# Swapped ladder operators in the Bargmann–Fock representation

**Lecturer:** Model the CO₂ bend as two harmonic modes $k=x,y$ with an assumed common quantum $\hbar\omega$ = 80 meV. Take $[a_j,a_k^\dagger]=\delta_{jk}$, $[a_j,a_k]=0$ and $a_k|0\rangle=0$. The energy and axial vibrational angular momentum are

$$H=\hbar\omega(\hat N+1),\qquad L=-i\hbar(a_x^\dagger a_y-a_y^\dagger a_x),$$

with $\hat N=\sum_k a_k^\dagger a_k$. Represent each state by

$$f(z)=\langle0|e^{z\cdot a}|\psi\rangle,\qquad z\cdot a=\sum_k z_ka_k,\quad z\in\mathbb C^2.$$

Show me your **wrong attempt**.

**Student:** Expanding the exponential turns number states into

$$e_n(z)=\frac{z_x^{n_x}z_y^{n_y}}{\sqrt{n_x!\,n_y!}}.$$

The coherent kets $|z\rangle=e^{z\cdot a^\dagger}|0\rangle$ obey $a_k|z\rangle=z_k|z\rangle$ and $a_k^\dagger|z\rangle=\partial_k|z\rangle$, where $\partial_k=\partial/\partial z_k$. So on $f$ I set

$$a_k\to z_k,\qquad a_k^\dagger\to\partial_k.\qquad\text{(wrong)}$$

Then $\hat N\to\sum_k\partial_kz_k=\sum_kz_k\partial_k+2$, and a monomial of degree $N$ has energy $(N+3)\hbar\omega$.

**Lecturer:** There is the symptom: your vacuum, $f=1$, contains two quanta.

**Student:** That's just a constant shift. Besides, the symmetric form $\tfrac12\hbar\omega\sum_k(a_k^\dagger a_k+a_ka_k^\dagger)$ gives me $(N+1)\hbar\omega$.

**Lecturer:** That form is unchanged by swapping $a_k$ and $a_k^\dagger$, so it cannot test your rule. Its equality with $H$ needs $[a_k,a_k^\dagger]=1$, whereas you have $[z_k,\partial_k]=-1$. Your creation operator even annihilates the vacuum.

**Student:** But my ket equations are true!

**Lecturer:** They are. The faulty line is the one marked wrong, which transfers them to $f$. The overlap $\langle z|\psi\rangle=f(z^*)$ is antiholomorphic. Your equations act on its conjugate $\langle\psi|z\rangle$, which is holomorphic but antilinear in the state. There

$$z_k\langle\psi|z\rangle=\langle\psi|a_k|z\rangle=\langle a_k^\dagger\psi|z\rangle,$$

so multiplication creates a quantum in $\psi$. You mixed the two conventions and lost an adjoint.

**Student:** How do I mend it?

**Lecturer:** Act on the bra. From $[e^{z\cdot a},a_k^\dagger]=z_ke^{z\cdot a}$ and $\langle0|a_k^\dagger=0$, and from differentiating the exponential,

$$\langle0|e^{z\cdot a}a_k^\dagger|\psi\rangle=z_kf,\qquad\langle0|e^{z\cdot a}a_k|\psi\rangle=\partial_kf.$$

Hence

$$\boxed{a_k^\dagger\to z_k,\qquad a_k\to\partial_k}$$

and $[\partial_k,z_k]=1$. Now $\hat N\to\sum_kz_k\partial_k$ counts the degree. The $N$-boson sector consists of the homogeneous polynomials of degree $N$, with dimension $N+1$ and energy $(N+1)\hbar\omega$.

**Student:** A correct commutator doesn't prove that norms survive.

**Lecturer:** Take $d\mu=\prod_ke^{-|z_k|^2}d^2z_k/\pi$, with $d^2z_k=d(\mathrm{Re}\,z_k)\,d(\mathrm{Im}\,z_k)$. For one mode, polar coordinates give

$$\int\frac{d^2z}{\pi}e^{-|z|^2}(z^*)^mz^n=2\delta_{mn}\int_0^\infty r^{2n+1}e^{-r^2}dr=n!\,\delta_{mn}.$$

The $e_n$ are therefore orthonormal. For any entire $f=\sum_nc_ne_n$, integrating over growing discs in each variable gives $\int|f|^2d\mu=\sum_n|c_n|^2$. So Fock space maps isometrically onto the entire functions of finite norm. Summing $\sum_ne_n(z)e_n(w)^*=e^{z\cdot w^*}$ yields the reproducing kernel:

$$f(z)=\int e^{z\cdot w^*}f(w)\,d\mu(w).$$

**Student:** How large was my error?

**Lecturer:** Every level of the model was too high by $2\hbar\omega$ = 160 meV. Also, the mended rule gives $L\to-i\hbar(z_x\partial_y-z_y\partial_x)$, and yours gives its negative.

| Quantity | Wrong | Mended |
|---|---|---|
| Energy, $N=0$ (meV) | 240 | 80 |
| Energy, $N=1$ (meV) | 320 | 160 |
| $L$ for $f=(z_x+iz_y)/\sqrt2$ | $-\hbar$ | $+\hbar$ |

You tripled the zero-point energy and reversed the sense in which the bent molecule circulates. No shift of the energy zero repairs that sign.

Where does each rule put the same states $f\propto(z_x+iz_y)^N$? The points show their energy against $L$ for $N=0$ to $4$ at $\hbar\omega$ = 80 meV, with lines to guide the eye. The mended rule places them on the right branch of the lower V, at $L=+N\hbar$, while yours lifts them by 160 meV and mirrors them onto the left branch of the upper V, at $L=-N\hbar$.

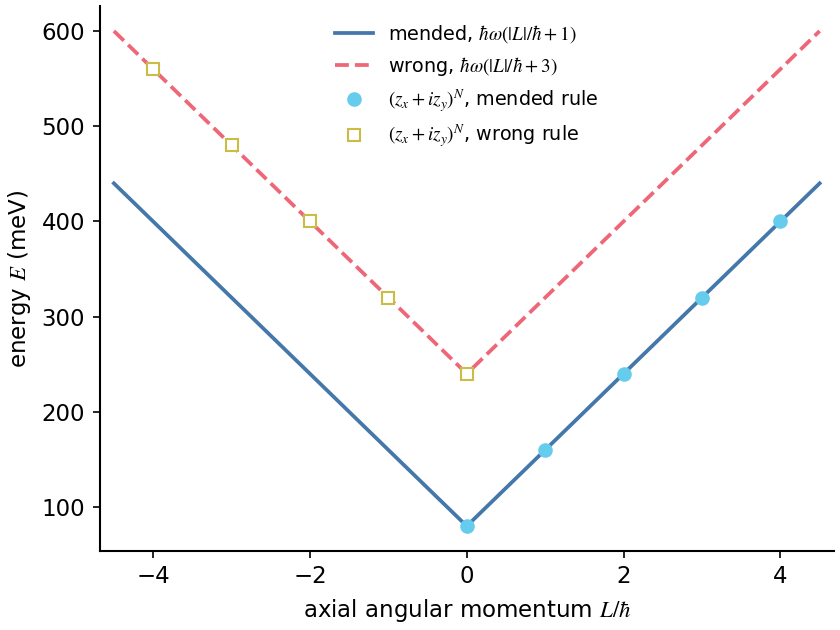

